# Internal energy as inertial mass: the micromotion shift of a Ca⁺ ion

## Statement

A composite system has ground-state mass $M$, total momentum $\mathbf P$ and internal Hamiltonian $H_{\rm int}$, counted from the ground state. In centre-of-energy variables, to order $1/c^2$ and without the constant $Mc^2$,

$$H=H_{\rm int}+\frac{P^2}{2M}\left(1-\frac{H_{\rm int}}{Mc^2}\right)-\frac{P^4}{8M^3c^2}.\tag{1}$$

In a trap whose potential is independent of the internal state, a transition that preserves the motional state shifts from its rest frequency $\nu$ by

$$\frac{\delta\nu}{\nu}=-\frac{\langle V^2\rangle}{2c^2},\qquad \mathbf V=\frac{\mathbf P}{M},\tag{2}$$

where the brackets denote the quantum and time average.

Let an ion couple as a point charge $e$ to the field $E+GX\cos\Omega t$, which confines it stably along $X$. The static stray field $E$ drives excess micromotion, whose contribution to (2) is

$$s=-\left(\frac{E\Omega}{Gc}\right)^2\left[1+\frac{q^2}{64}+O(q^4)\right],\qquad q=\frac{2eG}{M\Omega^2}.\tag{3}$$

## Question

How does $s$ respond to a change of stray field, gradient, drive frequency or isotope?

## Reasoning

Excitation makes the ion heavier and lowers its kinetic energy at given momentum, so the shift is to the red. On a periodic orbit the mean force vanishes: the oscillating field must cancel $E$ on average. This fixes the amplitude at frequency $\Omega$ to $2|E|/G$, whatever the mass, and its velocity amplitude to $2|E|\Omega/G$. Leaving overtones aside:

- Doubling $E$ doubles the speed and quadruples the red shift; reversing $E$ changes nothing.
- Doubling $G$ halves the speed and quarters the red shift.
- Doubling $\Omega$ at fixed $G$ quadruples it.
- Doubling $\Omega$ at fixed $q$ requires $4G$ and quarters it.
- A heavier isotope leaves it unchanged.

## Proof

For an isolated system, Poincaré invariance gives the Bakamjian–Thomas form

$$H+Mc^2=\sqrt{(Mc^2+H_{\rm int})^2+P^2c^2},$$

where $H_{\rm int}$ commutes with $\mathbf P$ and the conjugate centre coordinate. Expansion in $1/c^2$ yields (1).

In the periodic trap, first-order Floquet perturbation theory shifts each quasi-energy by the averaged perturbation. The $P^4$ term is common to both levels and cancels. The cross term changes their separation $h\nu$ by $-h\nu\langle P^2\rangle/2M^2c^2$, which is (2).

The unperturbed motional Hamiltonian is quadratic, so displacing position and momentum by the periodic classical orbit $x(t)$ removes $E$ up to an additive function of time. The remaining Floquet states have zero mean momentum by parity. Hence $\langle V^2\rangle$ is the time average $\overline{\dot x^2}$ plus a term independent of $E$, and $s=-\overline{\dot x^2}/2c^2$.

Inserting $x=\sum_{n\ge0}x_n\cos n\Omega t$ into $M\ddot x=e(E+Gx\cos\Omega t)$ gives

$$x_1=-\frac{2E}{G},\qquad x_0+\frac{x_2}{2}=-\frac{2x_1}{q},\qquad n^2x_n=-\frac q4(x_{n-1}+x_{n+1})\quad(n\ge2).$$

Thus $x_2/x_1=-q/16+O(q^3)$ and $x_3/x_1=O(q^2)$. Substitution into $\overline{\dot x^2}=\tfrac12\Omega^2\sum_n n^2x_n^2$ proves (3).

## Calculation

Take a model Ca⁺ ion with $M=$ 40 amu and the assumed parameters $E=$ 50 V/m, $G=$ 10⁹ V/m² and $\Omega/2\pi=$ 25 MHz. Equation (3) gives the reference shift $s_0$ and its responses:

| Change | $q$ | $s$ | $s/s_0$ predicted | $s/s_0$ calculated |
|---|---|---|---|---|
| none | 0.196 | −6.87 × 10⁻¹⁶ | 1 | 1 |
| $E\to2E$ | 0.196 | −2.75 × 10⁻¹⁵ | 4 | 4.00000 |
| $E\to-E$ | 0.196 | −6.87 × 10⁻¹⁶ | 1 | 1.00000 |
| $G\to2G$ | 0.391 | −1.72 × 10⁻¹⁶ | 1/4 | 0.25045 |
| $\Omega\to2\Omega$, fixed $G$ | 0.0489 | −2.75 × 10⁻¹⁵ | 4 | 3.99776 |
| $\Omega\to2\Omega$, fixed $q$ | 0.196 | −1.72 × 10⁻¹⁶ | 1/4 | 0.25000 |
| $M\to M'=$ 44 amu | 0.178 | −6.87 × 10⁻¹⁶ | 1 | 0.99990 |

The departures from the predicted factors come from the overtone at $2\Omega$, whose weight grows with $q$. The heavier isotope has a smaller $q$, so its red shift is smaller, to order $q^2$ by the fraction $(q^2/64)(1-M^2/M'^2)=$ 1.0 × 10⁻⁴, with $q$ at its reference value.

The fractional red shift $-s$ from (3) is plotted against the drive frequency for $M=$ 40 amu and $E=$ 50 V/m, holding either $G=$ 10⁹ V/m² or $q=$ 0.196 fixed. At fixed $G$ it grows as $\Omega^2$, apart from the small overtone correction, whereas at fixed $q$ the gradient must rise as $\Omega^2$ and the shift falls as $\Omega^{-2}$. The curves cross at the reference setting, $\Omega/2\pi=$ 25 MHz.

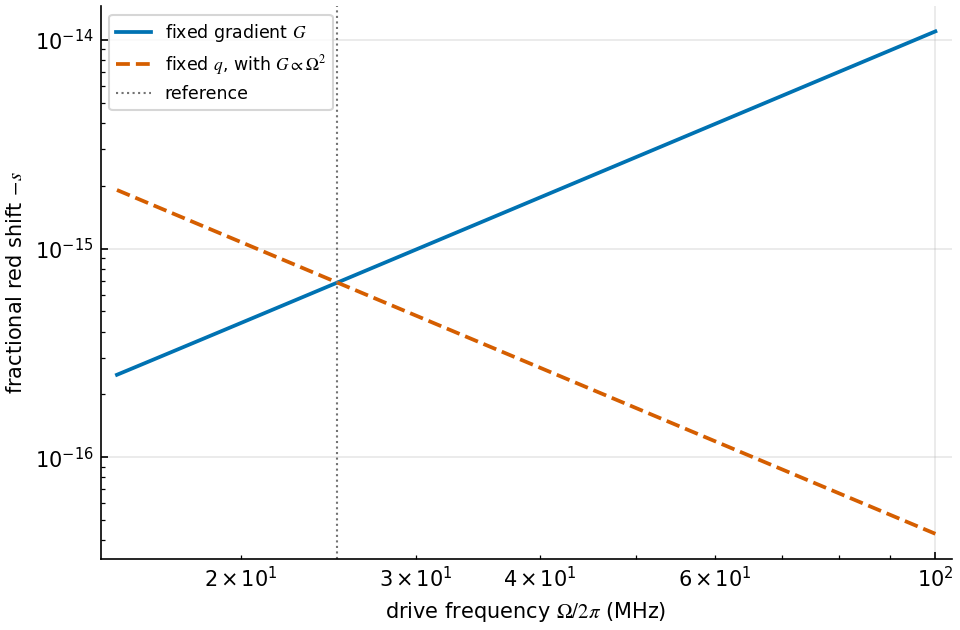

